Dear Marta,

For an ideal pupil and a uniform disc source, the strength with which a diffraction order beats against the zero order has a closed form. Here it is, with two derivations and the number for your 1:1 lines.

CONVENTIONS AND RESULT

Spatial frequencies are in units of NA/λ, at wafer scale. The pupil P(q) is 1 for |q| ≤ 1 and 0 outside. The source S(s) is 1/(πσ²) for |s| ≤ σ and 0 outside, with 0 < σ ≤ 1, so it integrates to 1. The transmission cross-coefficient is

TCC(f₁, f₂) = ∫ S(s) P(s + f₁) P*(s + f₂) d²s.

Set f₁ = f and f₂ = 0. Because σ ≤ 1, every source point lies inside the pupil, so P*(s) = 1 wherever S differs from zero. Hence

TCC(f, 0) = ∫ S(s) P(s + f) d²s ≡ T(f).   (1)

By rotational symmetry T depends on the length f alone. The result is

T = 1 for f ≤ 1 − σ,
T = 0 for f ≥ 1 + σ,

and in between

T = [α + σ²β − f sin α] / (πσ²),   (2)
cos α = (f² + 1 − σ²)/(2f),
cos β = (f² + σ² − 1)/(2fσ),

with α and β between 0 and π. By the cosine rule, α and β are angles of a triangle with sides 1, σ and f: α lies opposite σ, and β lies opposite 1.

Formula (2), joined to the two constant branches, is plotted against f for σ = 0.3, 0.6 and 1. A smaller source keeps T at 1 up to a higher f and then lets it fall over a narrower range. For σ = 1 the plateau has shrunk to the point f = 0, and T falls all the way to f = 2.

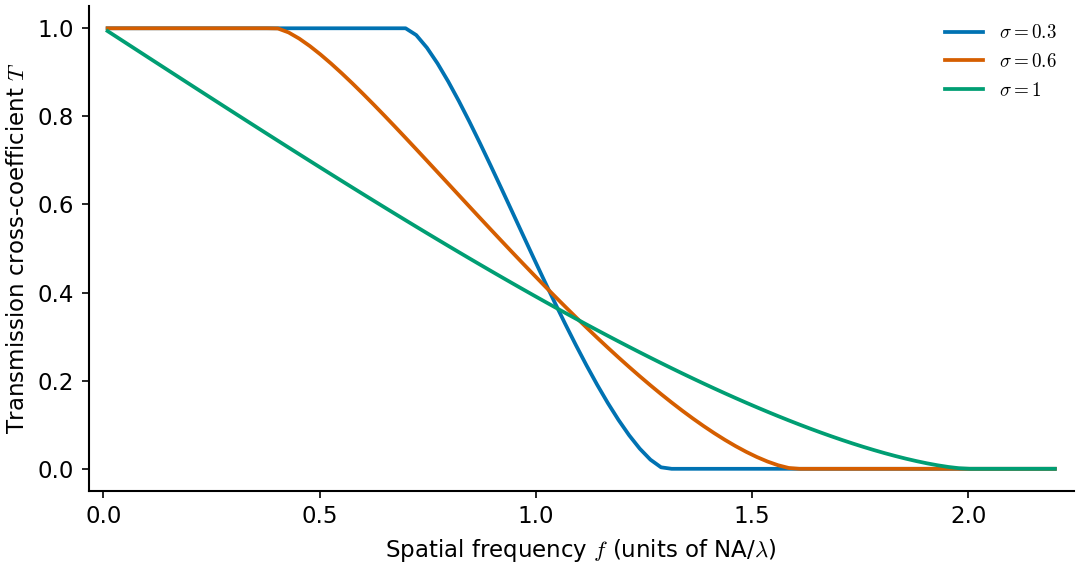

FIRST DERIVATION: AREAS IN THE PUPIL PLANE

Both factors in (1) are constant inside a circle and zero outside. T is therefore the overlap area A of a disc of radius 1 and a disc of radius σ, with centres a distance f apart, divided by πσ².

If f ≤ 1 − σ, the small disc lies inside the large one, A = πσ² and T = 1. If f ≥ 1 + σ, the discs share at most one point and T = 0.

For the range between, put the centre of the unit disc at the origin and that of the source disc at (f, 0). A point belongs to the overlap if both

U = x² + y² − 1 ≤ 0 and V = (x − f)² + y² − σ² ≤ 0.

Subtraction gives

U − V = 2f(x − x₀), with x₀ = (f² + 1 − σ²)/(2f) = cos α.

To the right of x₀ we have U > V, so U ≤ 0 implies V ≤ 0, and the unit circle alone bounds the overlap. To the left, the source circle alone bounds it. The overlap is thus two circular segments joined at x = x₀.

A disc of radius r, cut at a signed distance d = r cos γ from its centre, leaves beyond the cut the area

2 ∫ √(r² − t²) dt, from t = d to r, = r²(γ − sin γ cos γ).

For the unit disc, d = cos α and γ = α. For the source disc, d = f − x₀ = σ cos β and γ = β. The two segments share the half-chord h = sin α = σ sin β. Adding them,

A = α + σ²β − h(cos α + σ cos β) = α + σ²β − fh,

since cos α + σ cos β = x₀ + (f − x₀) = f. Division by πσ² gives (2).

The slope follows from the same two integrals. Their lower limits are x₀ and f − x₀, so

dA/df = −2h dx₀/df − 2h(1 − dx₀/df) = −2h.

T therefore falls strictly between 1 − σ and 1 + σ. As f falls to 1 − σ, α tends to 0 and β to π if σ < 1, while both tend to π/2 if σ = 1; either way (2) tends to 1. At the upper end α = β = 0, so (2) gives 0.

SECOND DERIVATION: COHERENCE AND POINT SPREAD IN REAL SPACE

Let u be position multiplied by 2πNA/λ. The Fourier transforms of pupil and source are the amplitude spread function and the degree of coherence:

H(u) = ∫ P(q) exp(iq·u) d²q = 2π J₁(u)/u,
μ(u) = ∫ S(s) exp(is·u) d²s = 2 J₁(σu)/(σu).

P and S are square-integrable, so Parseval's theorem turns (1) into

T = (2π)⁻² ∫ H(u) μ(u) exp(−if·u) d²u.

The angular integral gives 2π J₀(fu), and

T = (2/σ) ∫ J₁(u) J₁(σu) J₀(fu) du/u, from 0 to ∞.   (3)

Gegenbauer's product formula of order one, valid for positive arguments, reads

J₁(u) J₁(σu) = (σu/π) ∫ [J₁(uR)/R] sin²φ dφ, from 0 to π,
R² = 1 + σ² − 2σ cos φ.

Insert it in (3), together with a damping factor exp(−εu²) that permits exchanging the integrals. The inner integral is then

R ∫ exp(−εu²) J₁(uR) J₀(fu) du.

This is the inverse Fourier transform, at radius f, of the damped spectrum of a disc of radius R and height 1. It equals that disc smoothed by a normalised Gaussian. It lies between 0 and 1, and as ε → 0 it tends to 1 for f < R and to 0 for f > R. Also R² = (σ − cos φ)² + sin²φ ≥ sin²φ, so the remaining integrand is bounded by 1 and the limit may be taken under the integral:

T = (2/π) ∫ (sin²φ/R²) dφ, over those φ in (0, π) with R(φ) > f.   (4)

Division of sin²φ by R² gives

sin²φ/R² = [1 + σ² + 2σ cos φ − (1 − σ²)²/R²]/(4σ²),

which for σ < 1 has the antiderivative

G(φ) = {(1 + σ²)φ + 2σ sin φ − 2(1 − σ²) arctan[((1 + σ)/(1 − σ)) tan(φ/2)]}/(4σ²).

R grows from 1 − σ to 1 + σ as φ runs from 0 to π. If f < 1 − σ, all angles contribute, G(π) − G(0) = π/2 and T = 1. If f > 1 + σ, none do and T = 0. In between, the range starts at φ₀, where R = f. This φ₀ is the angle opposite f in the triangle with sides 1, σ and f, so π − φ₀ = α + β. The law of tangents gives

tan[(β − α)/2] = ((1 − σ)/(1 + σ)) cot(φ₀/2),

hence

π/2 − arctan[((1 + σ)/(1 − σ)) tan(φ₀/2)] = (β − α)/2.

Therefore

G(π) − G(φ₀) = [(1 + σ²)(α + β) − 2σ sin φ₀ − (1 − σ²)(β − α)]/(4σ²)
= [α + σ²β − σ sin φ₀]/(2σ²).

The sine rule gives σ sin φ₀ = f sin α, and the factor 2/π in (4) then yields (2). For σ = 1 the arctan term is absent and the same sum results. The values at f = 1 ± σ follow by continuity.

YOUR LINES

Take half-pitch 130 nm, NA 0.7, σ = 0.6 and an assumed KrF wavelength of 248 nm. With pitch p equal to twice the half-pitch, the first order sits at

f = λ/(p NA) = 1.363,

between 1 − σ = 0.40 and 1 + σ = 1.6. Then α = 0.4124 rad, β = 0.7316 rad and

T = 0.115.

In this model T is 1 for half-pitches of 442.9 nm and above, and reaches 0 at 110.7 nm.

This number fixes the whole aerial image if the mask has opaque lines and clear spaces of equal width. With x = 0 at the centre of a space, its zero order has amplitude 1/2 and each first order 1/π. Since f > 1 and σ ≤ 1, orders ±2 and beyond miss the pupil for every source point: |s + nf| ≥ 2f − σ > 1. Orders +1 and −1 cannot pass together, because that would require f ≤ 1. Finally TCC(f, f) = T(f), because P² = P. With clear-field intensity 1, the image is

I(x) = 1/4 + 2T/π² + (2T/π) cos(2πx/p),

and its contrast is

(Imax − Imin)/(Imax + Imin) = 8πT/(π² + 8T) = 0.267.

WHAT EACH ROUTE ASSUMES

Both routes assume scalar imaging, a thin mask whose diffraction amplitudes do not depend on the illumination angle, mutually incoherent source points, and a pupil without aberration, defocus or apodisation. Both use σ ≤ 1 to set P*(s) = 1 in (1).

The first route further assumes that source and pupil are uniform with sharp edges, which turns the integral into an area, and that both edges are circles, which makes the overlap of crossing edges two circular segments. It needs no Fourier transform.

The second route further assumes that source and pupil are square-integrable, for Parseval's theorem, and rotationally symmetric, for the reduction to J₀. Uniform filling and sharp circular edges enter through the two J₁ functions, and Gegenbauer's formula is taken as a known theorem. It needs no segment areas.

Yours,
Henrik